# Choosing a second ring to separate loss from coupling

A 15 µm silicon-like ring beside one waveguide has a resonance that two models fit equally well, in depth and in width. Either coupling exceeds round-trip loss (blue) or loss exceeds coupling (orange). In panel (a), both curves pass through the black diamond. Which other radius should be made to decide between them?

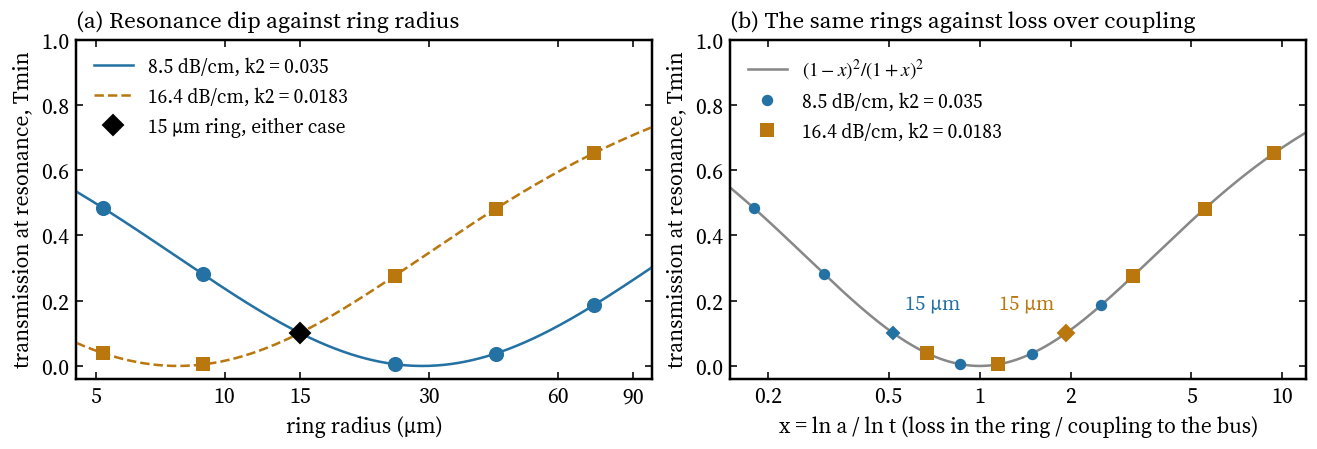

Transmission at the markers in (a), read to about ±0.02:

| Radius (µm) | Blue | Orange |
|---:|---:|---:|
| 5.2 | 0.48 | 0.04 |
| 8.9 | 0.28 | 0.00 |
| 25 | 0.00 | 0.28 |
| 43 | 0.04 | 0.48 |

The outer rows hold the same pair, swapped, and so do the inner rows. Their radii multiply to nearly $15^2=225$: $5.2\times43\approx224$ and $8.9\times25\approx223$. Panel (b) shows why: the two diamonds lie at reciprocal values of $x$, the loss-to-coupling ratio, and $x$ grows in proportion to radius.

So 5.2 and 43 µm separate the models equally well here. Make the 43 µm ring: bend loss, left out of the model, grows in small rings. Keep the waveguide and the power coupling unchanged, then compare its minimum with that of the 15 µm ring. Deeper means blue; shallower means orange. Read the pair at 73 µm to judge whether a still larger ring is worth the space.

The run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
